# The involute racetrack of a rotating magnetron

The target is a plane with polar coordinates $(r,\theta)$ about its centre. Angles are in radians unless a degree sign is shown, and $\theta$ increases counterclockwise. The racetrack is the strip of target sputtered by the magnetron's closed loop of plasma. Four premises define the model.

- **P1.** The track is thin: it is a closed curve, with arc length $s$, that does not cross itself.
- **P2.** An element $ds$ removes target volume at the rate $q\,ds$, with the same $q$ all along the track.
- **P3.** The track turns rigidly about the target centre at a constant angular speed $\omega$.
- **P4.** The eroded surface is treated as a plane, sputtered atoms do not return to it, and neither $q$ nor the shape of the track changes with time.

The *erosion rate* $v(r)$ is the depth removed per unit time, averaged over a revolution. A *branch* is a smooth piece of track along which $r$ increases strictly. The angle $\psi$ between a branch and the outward radius lies between $0$ and $\pi/2$, so that

$$\cos\psi=\frac{dr}{ds},\qquad \tan\psi=r\left|\frac{d\theta}{dr}\right|.$$

## 1. On "averaged over a revolution"

**Problem.** Find $v(r)$ for a track of any shape. Can the erosion be uniform all the way to the centre?

**Solution.** Consider the ring between $r$ and $r+dr$. A branch that crosses it has the length $ds=dr/\cos\psi$ inside it, and rotation keeps this element in the same ring. In one revolution, of duration $2\pi/\omega$, the element removes the volume $(2\pi/\omega)\,q\,ds$. The constant angular speed spreads this volume evenly over the area $2\pi r\,dr$. Divide by the area and the duration, and add the branches $i$ that cross the ring:

$$v(r)=\frac{q}{2\pi r}\sum_i\frac{ds_i}{dr}=\frac{q}{2\pi r}\sum_i\frac{1}{\cos\psi_i}.\tag{1}$$

The angular speed has cancelled, and the angular positions of the branches do not enter. To offset the factor $1/r$, the track length per unit radius, $\sum_i ds_i/dr$, must be proportional to $r$.

A closed track crosses every circle between its smallest and largest radius at least twice, and each term of the sum is at least 1. Between these radii, therefore,

$$v(r)\ge\frac{q}{\pi r}.\tag{2}$$

A uniform rate $v_0$ cannot be maintained inside the radius $q/(\pi v_0)$, whatever the shape of the track.

## 2. On the simpler choice, an off-centre circle

**Problem.** A circular track of radius $b$ has its centre at a distance $c$ from the axis of rotation, with $0<c<b$. Find its erosion profile, and deduce what a uniformly eroding track must do at its smallest and largest radius.

**Solution.** Let $\chi$ be the angle at the circle's own centre, measured from the point farthest from the axis. Then

$$r^2=b^2+c^2+2bc\cos\chi,\qquad ds=b\,|d\chi|,$$

and $r$ runs between $r_-=b-c$ and $r_+=b+c$. Differentiation gives $r\,dr=-bc\sin\chi\,d\chi$, so each of the two branches has $ds/dr=r/(c\sin\chi)$ with $0<\chi<\pi$. Since $(r^2-r_-^2)(r_+^2-r^2)=(2bc\sin\chi)^2$, equation (1) becomes

$$v=\frac{q}{\pi c\sin\chi}=\frac{2qb}{\pi\sqrt{(r^2-r_-^2)(r_+^2-r^2)}}.\tag{3}$$

The mean rate is the volume rate $2\pi bq$ divided by the swept area $4\pi bc$, which is $q/(2c)$. The minimum of (3) is $q/(\pi c)$, or $2/\pi$ of the mean. At both edges the rate diverges.

The divergence follows from smoothness. Wherever a curve with a continuous tangent reverses its radial direction at $r>0$, $dr/ds$ passes through zero and (1) grows without bound. A thin track with uniform erosion must therefore turn round at corners or cusps.

## 3. On "the condition integrates to"

**Problem.** The track consists of two branches that are mirror images in a line through the centre. Find the shape for which $v(r)=v_0$.

**Solution.** Mirror images have the same $ds/dr$ at the same radius, so (1) requires

$$\frac{ds}{dr}=\frac{r}{a},\qquad a\equiv\frac{q}{\pi v_0}.\tag{4}$$

Equivalently $\cos\psi=a/r$. The length $a$ is the limiting radius found from (2), and a branch that reaches it runs radially there. Inserting (4) in $ds^2=dr^2+r^2d\theta^2$ gives

$$r\frac{d\theta}{dr}=\pm\sqrt{\frac{r^2}{a^2}-1}.$$

The root does not vanish for $r>a$, so a smooth branch keeps one sign throughout. The two signs belong to the two mirror images. Take the upper sign and call the root $t$, so that $t=\tan\psi$ and $r^2=a^2(1+t^2)$. Then $dr/r=t\,dt/(1+t^2)$, and

$$d\theta=t\,\frac{dr}{r}=\frac{t^2}{1+t^2}\,dt=\left(1-\frac{1}{1+t^2}\right)dt.$$

The constant of integration turns the branch as a whole about the centre. With $\theta=0$ at $t=0$, the two branches are

$$r=a\sqrt{1+t^2},\qquad \theta=\pm\Theta(t),\qquad \Theta(t)\equiv t-\arctan t.\tag{5}$$

## 4. On "this is an involute"

**Problem.** The involute of a circle is the path of the end of a taut string unwound from that circle. Show that (5) is such a curve, and prove from its geometry that it erodes uniformly.

**Solution.** Use $\cos(\arctan t)=1/\sqrt{1+t^2}$ and $\sin(\arctan t)=t/\sqrt{1+t^2}$ in the subtraction formulas for $\cos\Theta$ and $\sin\Theta$. The upper branch has the Cartesian coordinates

$$x=a(\cos t+t\sin t),\qquad y=a(\sin t-t\cos t).\tag{6}$$

This position is the sum of two vectors. The first, $a(\cos t,\sin t)$, ends on the circle of radius $a$. The second, $at(\sin t,-\cos t)$, is tangent to the circle at that point, and its length $at$ equals the arc from $(a,0)$ to that point. The second vector is thus the unwound string. The parameter $t$ is the polar angle at which the string leaves the circle; the polar angle of the track point is smaller by $\arctan t$.

Differentiating (6) gives $(dx/dt,\,dy/dt)=at(\cos t,\sin t)$. Hence $ds=at\,dt$, and the length measured from the base circle is

$$s=\frac{at^2}{2}=\frac{r^2-a^2}{2a}.\tag{7}$$

The area between the radii $a$ and $r$ is $\pi(r^2-a^2)=2\pi a\,s$. Equal lengths of involute therefore sweep equal areas, and each branch contributes the constant rate $q/(2\pi a)$. Two mirror branches give $q/(\pi a)=v_0$, as (4) requires.

Mirror symmetry was needed in Problem 3 to fix each branch separately, because (1) constrains the sum over branches. It is not needed for uniformity: two involutes with base radii $a_1$ and $a_2$ give the constant rate $(q/2\pi)(1/a_1+1/a_2)$ on the rings that both cross.

## 5. On "the branches close where $\tan t=t$"

**Problem.** Let both branches start at $(a,0)$. Find the radius $R$ at which they meet again, the length of the loop, the uneroded share of the disc $r<R$, and the angles at the two junctions.

**Solution.** Mirror images meet on the mirror line. The upper branch leaves this line at $\theta=0$ and first returns to it at $\theta=\pi$, when the lower branch arrives at $\theta=-\pi$. The closing value $t_1$ obeys

$$t_1-\arctan t_1=\pi.\tag{8}$$

The function $\Theta$ increases strictly from zero without bound, so (8) has one root. Because $0<\arctan t_1<\pi/2$, it lies between $\pi$ and $3\pi/2$. Write (8) as $t_1-\pi=\arctan t_1$ and take the tangent:

$$\tan t_1=t_1,\qquad R=a\sqrt{1+t_1^2}=\frac{a}{|\cos t_1|}.\tag{9}$$

Numerically, $t_1$ = 4.493 and $R/a$ = 4.603. The higher positive roots of $\tan t=t$ belong to $\Theta=2\pi,3\pi,\dots$. Branches continued to them would already have crossed at $\Theta=\pi$, against P1.

By (7), the loop has the length

$$L=at_1^2,\tag{10}$$

which is 20.19 times $a$. The volume balance agrees with it: $v_0\,\pi(R^2-a^2)=(q/\pi a)\,\pi a^2t_1^2=qL$.

No track enters the central disc $r<a$. This island takes up the share $a^2/R^2=1/(1+t_1^2)$, or 4.72 %, of the disc $r<R$.

The angle between the two branches at a junction is $2\psi=2\arctan t$. At $t=0$ it vanishes, so the inner junction is a cusp pointing at the centre. At $t_1$ it is 154.9°. The loop is heart-shaped, with its cusp and its blunt tip on opposite sides of the axis of rotation.

**Involute theorem.** Under P1–P4, a track of two mirror branches erodes the annulus it sweeps uniformly if and only if the branches are involutes of one circle, of radius $a$, centred on the axis. The rate is $v_0=q/(\pi a)$. Branches that start on this circle close at the radius $R$ of (9), and the uniform zone is $a<r<R$.

## 6. On starting at the base circle

**Problem.** The cusp can be opened into a corner by starting both branches at $t_0>0$. Does this make the island larger or smaller, relative to the eroded zone?

**Solution.** Turn each involute so that its point $t_0$, at the radius $r_0=a\sqrt{1+t_0^2}$, lies on the mirror line. The branches become $\theta=\pm[\Theta(t)-\Theta(t_0)]$. They close at the value $t_e$ for which

$$\Theta(t_e)-\Theta(t_0)=\pi,$$

at the radius $r_e=a\sqrt{1+t_e^2}$. The relation $d\theta=t\,dr/r$ of Problem 3 gives

$$\ln\frac{r_e}{r_0}=\int_{\Theta(t_0)}^{\Theta(t_0)+\pi}\frac{d\Theta}{t(\Theta)}.\tag{11}$$

The interval has the fixed length $\pi$, and the integrand decreases as $\Theta$ grows. Raising $t_0$ moves the interval to smaller values of the integrand, so $r_e/r_0$ falls. The ratio $R/a$ of (9) is therefore the largest that a uniformly eroding pair of mirror branches can span.

For a right-angled inner corner, $2\arctan t_0=\pi/2$ and $t_0=1$. Then $t_e$ = 4.718 and $r_e/r_0$ = 3.41. The island's share of the disc $r<r_e$ rises from 4.72 % to 8.60 %.

## 7. On "thin"

**Problem.** Give the track a width by letting each element spread its erosion over the plane with the normalised weight

$$G(\ell)=\frac{1}{2\pi\sigma^2}\,e^{-\ell^2/2\sigma^2},$$

where $\ell$ is the distance from the element. Keep P2–P4 and treat the plane as unbounded. Find the profile $v_\sigma(r)$ of the involute loop and bound its departure from $v_0$.

**Solution.** An element at radius $\rho$ and a target point at radius $r$, separated by the polar angle $\phi$, have $\ell^2=r^2+\rho^2-2r\rho\cos\phi$. Rotation averages $G$ over $\phi$. The mean of $e^{z\cos\phi}$ over a full turn is the modified Bessel function $I_0(z)$, so for any track

$$v_\sigma(r)=q\oint K(r,\rho(s))\,ds,\qquad K(r,\rho)=\frac{e^{-(r^2+\rho^2)/2\sigma^2}}{2\pi\sigma^2}\,I_0\!\left(\frac{r\rho}{\sigma^2}\right).\tag{12}$$

For the two involute branches together, (4) turns $q\,ds$ into $2q\rho\,d\rho/a=2\pi v_0\,\rho\,d\rho$. Therefore

$$\frac{v_\sigma(r)}{v_0}=\int_a^R K(r,\rho)\,2\pi\rho\,d\rho.\tag{13}$$

The right side is the part of a Gaussian, centred on the target point, that falls within the annulus $a<\rho<R$. It cannot exceed 1, so neither the cusp nor the tip digs a groove.

The weight within a distance $\delta$ of the Gaussian's centre is $\int_0^\delta G\,2\pi\ell\,d\ell=1-e^{-\delta^2/2\sigma^2}$. If the target point lies in the annulus at least $\delta$ from both edges, this whole disc belongs to the annulus, and

$$1-e^{-\delta^2/2\sigma^2}\le\frac{v_\sigma}{v_0}\le1.\tag{14}$$

The rate is thus within a fraction $\varepsilon$ of $v_0$ for $a+\delta\le r\le R-\delta$, where $\delta=\sigma\sqrt{2\ln(1/\varepsilon)}$. At the centre, $I_0(0)=1$ and (13) integrates to

$$\frac{v_\sigma(0)}{v_0}=e^{-a^2/2\sigma^2}-e^{-R^2/2\sigma^2}.$$

## 8. On a cobalt target of 150 mm diameter

**Problem.** A Co target has a diameter of 150 mm and a usable depth $H$ = 3 mm. The tip of the track is to stay 10 mm inside the rim. Singly charged ions bring a current $I$ = 1 A to the track, and a Co atom has the mass $m$ = 58.93 amu.

Three parameters are assumed: a yield $Y$ = 0.5 atoms per ion, an atom density $n$ = 90 nm⁻³, and a width $\sigma$ = 3 mm for parts (c) and (d). Results that depend on them belong to this model target.

(a) Lay out the track.

(b) For the thin track, find the erosion rate, the time to reach the depth $H$, and the share of the usable layer consumed.

(c) Find the profile for the finite width, and a zone in which the rate is within the fraction $\varepsilon$ = 0.01 of $v_0$.

(d) Compare with a circular track that spans the same radii and carries the same current.

**Solution.** (a) The target radius is $R_T$ = 75 mm, so the tip lies at $R$ = 65 mm. Equations (9) and (10) give the base radius $a$ = 14.1 mm and the track length $L$ = 285 mm. The upper branch follows from (5) and (6); the lower one has the opposite signs of $\theta$ and $y$.

| $t$ | $r$ (mm) | $\theta$ | $x$ (mm) | $y$ (mm) |
|---|---|---|---|---|
| 0 | 14.1 | 0 | 14.1 | 0 |
| 1 | 20.0 | 0.215 | 19.5 | 4.3 |
| 2 | 31.6 | 0.893 | 19.8 | 24.6 |
| 3 | 44.7 | 1.751 | -8.0 | 43.9 |
| 4 | 58.2 | 2.674 | -52.0 | 26.2 |
| $t_1$ | 65.0 | $\pi$ | -65.0 | 0 |

(b) With $e$ the elementary charge, $I/e$ ions arrive per unit time, and each removes the volume $Y/n$. Hence

$$\dot V=\frac{YI}{en},\qquad q=\frac{\dot V}{L},\qquad v_0=\frac{q}{\pi a}=\frac{\dot V}{\pi(R^2-a^2)}.$$

The values are $\dot V$ = 0.0347 mm³/s, $q$ = 1.22 × 10⁻⁴ mm²/s and $v_0$ = 2.74 nm/s. The whole annulus reaches the depth $H$ after $\tau=H/v_0$, which is 304 hours. By then it has lost the mass $mn\pi(R^2-a^2)H$ = 0.334 kg.

The share of the usable layer consumed is

$$U=\frac{R^2-a^2}{R_T^2}=\frac{t_1^2}{1+t_1^2}\,\frac{R^2}{R_T^2},$$

or 71.6 %, independent of $Y$, $n$ and $I$. The central island retains 3.5 % of the layer and the rim retains 24.9 %, so the rim margin is the larger loss.

(c) Numerical integration of (13) gives the profile.

| Position | $r$ (mm) | $v_\sigma/v_0$ |
|---|---|---|
| centre | 0 | 1.5 × 10⁻⁵ |
| $a$ | 14.1 | 0.543 |
| $a+\delta$ | 23.2 | 0.9991 |
| $(a+R)/2$ | 39.6 | 1.0000 |
| $R-\delta$ | 55.9 | 0.9987 |
| $R$ | 65.0 | 0.491 |
| $R_T$ | 75.0 | 4.0 × 10⁻⁴ |

Here $\delta$ = 9.10 mm, and (14) guarantees the required uniformity from $r$ = 23.2 mm to 55.9 mm. Every track element is at least $R_T-R$ from the rim. The share of the erosion that the unbounded-plane model places beyond the rim is therefore less than $e^{-(R_T-R)^2/2\sigma^2}$, which is 0.39 %.

(d) The circle needs $b=(R+a)/2$ = 39.6 mm and $c=(R-a)/2$ = 25.4 mm. At the same current its erosion per unit length is $\dot V/(2\pi b)$, so (12) gives

$$v_\sigma(r)=\frac{\dot V}{\pi}\int_0^\pi K\!\left(r,\sqrt{b^2+c^2+2bc\cos\chi}\right)d\chi.$$

At $r=a+\sigma$ this equals 2.12 $v_0$, and that ring reaches the depth $H$ after 143 hours. By (13), no point under the involute track reaches it before 304 hours. At equal current and equal track width, the model Co target thus lasts at least 2.12 times as long with the involute track as with the circle.

Where on the target does the circle lose to the involute? The plot shows $v_\sigma/v_0$ against $r$ for both tracks at the same current, with $\sigma$ = 3 mm and the same span from $a$ = 14.1 mm to $R$ = 65 mm. The involute gives a plateau at $v_0$ with rounded edges, whereas the circle erodes the middle of the annulus more slowly and cuts a groove near each turning radius, of which the inner one is the deeper and ends the target's life.

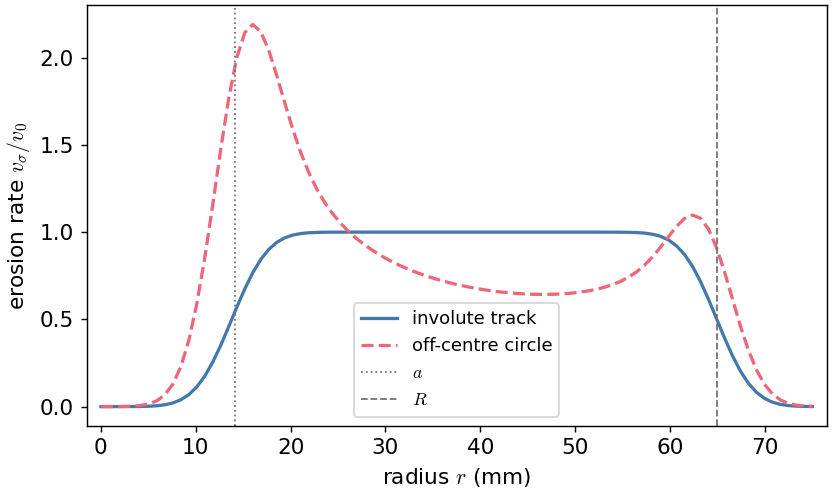

